# Lateral range of holes in an n-type epitaxial layer above a leaky high-low junction

In an n-type epitaxial layer on an n+ substrate, injected holes can travel sideways and supply the current that triggers latch-up. They disappear by recombination in the layer and by passing through the high-low junction into the substrate. Both losses enter one decay length, the lateral range $\Lambda$. This text derives $\Lambda$ from the diffusion equation, finds its thin-layer form with a bound on the error, and evaluates a model layer.

## Premises and conventions

The layer occupies $0<z<d$, with $z$ pointing down from the surface, and extends over $x>0$. The injector lies at $x\le 0$, and nothing depends on $y$. The excess hole density is $p(x,z)$.

1. **Transport.** The state is steady, injection is low, and holes move by diffusion without drift. Their diffusion coefficient $D$ and lifetime $\tau$ are uniform. The diffusion length is $L=\sqrt{D\tau}$.
2. **Surface.** The top surface reflects holes, so no flux crosses it.
3. **High-low junction.** The downward hole flux at $z=d$ is $S\,p(x,d)$, with a constant interface loss velocity $S>0$.
4. **Injection.** The density at $x=0$ is a continuous function $f(z)\ge 0$ that is not zero everywhere. There is no source at $x>0$, and $p\to 0$ as $x\to\infty$.

Hole conservation equates the divergence of the diffusion flux $-D\nabla p$ to the recombination loss $-p/\tau$. Division by $D$ gives

$$
\frac{\partial^2 p}{\partial x^2}+\frac{\partial^2 p}{\partial z^2}=\frac{p}{L^2}. \tag{1}
$$

Premises 2 and 3 become the boundary conditions

$$
\left.\frac{\partial p}{\partial z}\right|_{z=0}=0,\qquad
-D\left.\frac{\partial p}{\partial z}\right|_{z=d}=S\,p(x,d). \tag{2}
$$

## Step 1: Find the vertical modes

Look for functions $\varphi(z)$ that satisfy $-\varphi''=\lambda\varphi$ and the conditions (2). This is a regular Sturm–Liouville problem, so its eigenvalues are real and its eigenfunctions form a complete orthogonal set on $0<z<d$.

The eigenvalues are also positive. To see this, multiply $-\varphi''=\lambda\varphi$ by $\varphi$, integrate over the layer and integrate by parts once:

$$
\lambda\int_0^d\varphi^2\,dz=\int_0^d(\varphi')^2\,dz+\frac{S}{D}\,\varphi(d)^2 .
$$

The right side could vanish only for a constant $\varphi$ with $\varphi(d)=0$, which is the zero function. Hence $\lambda=k^2$ with $k>0$.

The condition at the surface selects $\varphi=\cos kz$. The condition at the junction then reads

$$
Dk\sin kd=S\cos kd .
$$

If $\cos kd$ were zero, the left side would be nonzero and the right side zero. Division by $\cos kd$ is therefore allowed. With $u=kd$ and the dimensionless loss $\sigma=Sd/D$,

$$
u\tan u=\sigma. \tag{3}
$$

The roots can be located interval by interval, with $n=0,1,2,\dots$

- On $n\pi<u<n\pi+\pi/2$, the derivative $\tan u+u/\cos^2u$ is positive, and $u\tan u$ rises from zero to infinity. There is one root, $u_n$.
- On the remaining intervals of positive $u$, where $\tan u<0$, the left side of (3) is negative. There is no root.

The modes are thus $\cos k_nz$ with $k_n=u_n/d$. The lowest one has $0<k_0d<\pi/2$, so $\cos k_0z$ is positive throughout the layer, including both faces.

## Step 2: Find how each mode decays sideways

Expand the density in these modes:

$$
p(x,z)=\sum_{n=0}^{\infty}a_n(x)\cos k_nz,\qquad
a_n(x)=\frac{\int_0^d p(x,z)\cos k_nz\,dz}{\int_0^d\cos^2k_nz\,dz}.
$$

Multiply (1) by $\varphi_n=\cos k_nz$ and integrate over $z$. Two integrations by parts give

$$
\int_0^d\varphi_n\frac{\partial^2p}{\partial z^2}\,dz
=\left[\varphi_n\frac{\partial p}{\partial z}-\varphi_n'\,p\right]_0^d
-k_n^2\int_0^d\varphi_n\,p\,dz .
$$

At $z=0$ both derivatives vanish. At $z=d$ they equal $-S/D$ times their own functions, and the two terms in the bracket cancel. What remains is an ordinary differential equation for each coefficient:

$$
\frac{d^2a_n}{dx^2}=\kappa_n^2a_n,\qquad
\kappa_n=\sqrt{\frac1{L^2}+k_n^2}. \tag{4}
$$

Its solutions are $e^{\kappa_nx}$ and $e^{-\kappa_nx}$. Premise 4 excludes the growing one, so

$$
p(x,z)=\sum_{n=0}^{\infty}A_n\cos(k_nz)\,e^{-\kappa_nx},\qquad A_n=a_n(0). \tag{5}
$$

## Step 3: Identify the lateral range

The lowest mode governs the far field if its amplitude is nonzero and the other modes fade faster.

**Amplitude.** Both $f$ and $\cos k_0z$ are non-negative, and their product is positive somewhere. Hence $A_0>0$.

**Other modes.** The normalization integral is

$$
\int_0^d\cos^2k_nz\,dz=\frac d2\left(1+\frac{\sin2u_n}{2u_n}\right)>\frac d2,
$$

because $\sin 2u_n>0$ on the intervals that contain the roots. With $\bar f$ as the mean of $f$ over the thickness, it follows that $|A_n|\le 2\bar f$. Moreover, $\kappa_n>n\pi/d$ for $n\ge1$, so the series (5) converges absolutely at every $x>0$. Since $\kappa_n-\kappa_0\ge\kappa_1-\kappa_0>0$ for $n\ge1$, the sum of the higher modes divided by $e^{-\kappa_0x}$ tends to zero as $x\to\infty$.

The far density is therefore $A_0\cos(k_0z)\,e^{-\kappa_0x}$. Define the lateral range as the distance over which it falls by a factor $e$:

$$
\boxed{\;\Lambda=\frac1{\kappa_0}=\left(\frac1{L^2}+k_0^2\right)^{-1/2},\qquad
k_0d\tan k_0d=\frac{Sd}{D},\quad 0<k_0d<\frac\pi2\;} \tag{6}
$$

The injection profile sets the amplitude $A_0$, while $\Lambda$ depends on $L$, $d$ and $S/D$.

## Step 4: Derive the thin-layer form and bound its error

Write (3) for the lowest root as $u_0^2=\sigma\,u_0\cot u_0$. The partial-fraction expansion of the cotangent is

$$
u\cot u=1-u^2G(u),\qquad
G(u)=\sum_{m=1}^{\infty}\frac{2}{m^2\pi^2-u^2}.
$$

On $0<u<\pi/2$ every term of $G$ increases with $u$, so $G(u)$ lies between its end values:

- At $u=0$, the sum $\sum 1/m^2=\pi^2/6$ gives $G=1/3$.
- At $u=\pi/2$, the left side $u\cot u$ is zero, so $G=4/\pi^2$.

Substitution in $u_0^2=\sigma(1-u_0^2G)$ gives $u_0^2=\sigma/(1+\sigma G)$, and hence

$$
\frac{\sigma}{1+4\sigma/\pi^2}<(k_0d)^2<\frac{\sigma}{1+\sigma/3}. \tag{7}
$$

Both bounds approach $\sigma$ when $\sigma\to0$. For $Sd\ll D$, therefore,

$$
k_0^2\simeq\frac{\sigma}{d^2}=\frac{S}{Dd},\qquad
\Lambda\simeq\Lambda_{\rm t}=\left(\frac1{L^2}+\frac{S}{Dd}\right)^{-1/2}. \tag{8}
$$

Since $1/L^2=1/(D\tau)$, this is the same as

$$
\Lambda_{\rm t}=\sqrt{D\tau_{\rm eff}},\qquad
\frac1{\tau_{\rm eff}}=\frac1\tau+\frac Sd .
$$

In the thin-layer form, the junction acts as an added loss rate $S/d$.

The bounds (7) also control the error of (8). The upper bound gives $k_0^2<S/(Dd)$, so $\Lambda_{\rm t}<\Lambda$. The lower bound gives

$$
\frac1{L^2}+k_0^2>\frac{1}{1+4\sigma/\pi^2}\left(\frac1{L^2}+\frac{S}{Dd}\right).
$$

Together they yield

$$
1<\frac{\Lambda}{\Lambda_{\rm t}}<\sqrt{1+\frac{4\sigma}{\pi^2}}. \tag{9}
$$

The thin-layer form thus underestimates the range, by no more than (9) allows. For a guard spacing, that is the optimistic direction.

## Step 5: Split the loss between layer and substrate

Consider the lowest mode alone, with amplitude $A_0$. Per unit length along $y$, the hole current entering through $x=0$, counted in particles per time, is

$$
\int_0^dD\kappa_0A_0\cos k_0z\,dz=\frac{D\kappa_0A_0\sin k_0d}{k_0}.
$$

The loss through the junction, simplified with the condition $S\cos k_0d=Dk_0\sin k_0d$, is

$$
\int_0^\infty SA_0\cos(k_0d)\,e^{-\kappa_0x}\,dx
=\frac{Dk_0A_0\sin k_0d}{\kappa_0}.
$$

The fraction that leaves through the junction is their ratio:

$$
\eta=\frac{k_0^2}{\kappa_0^2}=1-\frac{\Lambda^2}{L^2}. \tag{10}
$$

The remaining fraction $\Lambda^2/L^2$ recombines in the layer. The two losses are equal when $k_0=1/L$. If $d/L<\pi/2$, this value lies in the range of the lowest root, and (3) gives the corresponding loss velocity

$$
S_{1/2}=\frac DL\tan\frac dL. \tag{11}
$$

## Step 6: Fix the amplitude for uniform injection

A density at a stated distance requires an injection profile. Let $f(z)=p_0$, a constant. The coefficients are then

$$
A_n=p_0\,\frac{\sin u_n/u_n}{\tfrac12\left(1+\sin2u_n/(2u_n)\right)} .
$$

Averaging (5) over the thickness multiplies each coefficient by another $\sin u_n/u_n$. From $\tan u_n=\sigma/u_n$ follow

$$
\sin^2u_n=\frac{\sigma^2}{u_n^2+\sigma^2},\qquad
\frac{\sin2u_n}{2u_n}=\frac{\sigma}{u_n^2+\sigma^2}.
$$

The mean density $\bar p(x)$ is therefore

$$
\frac{\bar p(x)}{p_0}=\sum_{n=0}^{\infty}w_ne^{-\kappa_nx},\qquad
w_n=\frac{2\sigma^2}{u_n^2\,(u_n^2+\sigma^2+\sigma)}. \tag{12}
$$

All weights are positive, and Parseval's theorem for the constant profile gives $\sum w_n=1$. Since $\kappa_n\ge\kappa_1$ for $n\ge1$, the higher modes together contribute at most $(1-w_0)e^{-\kappa_1x}$.

## Numerical illustration: holes in n-type epitaxy on an n+ substrate

Take a model layer with these assumed parameters: thickness $d=$ 8 µm, hole diffusion coefficient $D=$ 10 cm²/s, diffusion length $L=$ 100 µm and interface loss velocity $S=$ 500 cm/s. Injection is uniform over the thickness at $x=0$. The density is wanted at $x=$ 100 µm, in a layer that no collector disturbs.

**Vertical root.** The dimensionless loss is $\sigma=Sd/D=$ 0.0400. The lowest root of (3) is $u_0=k_0d=$ 0.1987.

**Range.** Equations (6) and (8) give the following lengths.

| Quantity | Value in µm |
|---|---|
| Diffusion length $L$, without junction loss | 100 |
| Thin-layer range $\Lambda_{\rm t}$ | 37.1 |
| Range $\Lambda$ from the root | 37.4 |

The range from the root exceeds the thin-layer value by 0.57 %. The bound (9) permits at most 0.81 %.

**Where the holes go.** By (10), a fraction $\eta=$ 0.860 of the holes in the lowest mode leaves through the junction. The equal-loss velocity from (11) is 80.2 cm/s. The assumed $S$ is larger, so the junction is the main loss path in this model.

The interface loss velocity $S$ is varied in the plot of $\Lambda$ and its thin-layer form $\Lambda_{\rm t}$, with $d=$ 8 µm, $D=$ 10 cm²/s and $L=$ 100 µm held fixed. The range stays close to $L$ while $S$ is far below $S_{1/2}$ and shrinks steadily above it. The two curves nearly coincide until $S$ approaches $D/d=$ 12500 cm/s, beyond which the thin-layer form falls visibly too low.

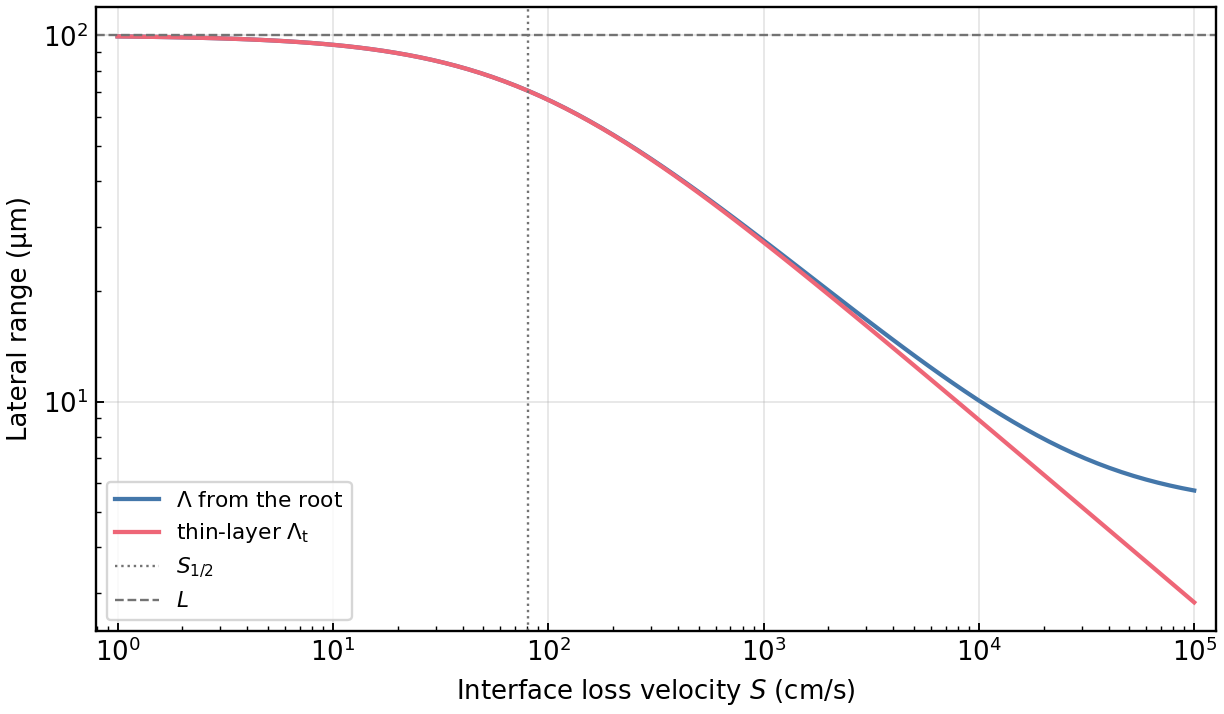

**Density at the stated distance.** The lowest mode of (12) gives $\bar p/p_0=$ 0.0688. The higher modes add at most 3.8 × 10⁻²¹ of that value. With $S=0$, the solution $p=p_0e^{-x/L}$ satisfies (1) and (2) and gives 0.368 at the same place. The leaky junction therefore lowers the mean hole density there by a factor of 5.35.

**Spacing.** In the lowest mode, each further factor of ten in density requires an additional distance $\Lambda\ln10=$ 86.0 µm. Without junction loss, the corresponding distance is $L\ln10=$ 230 µm.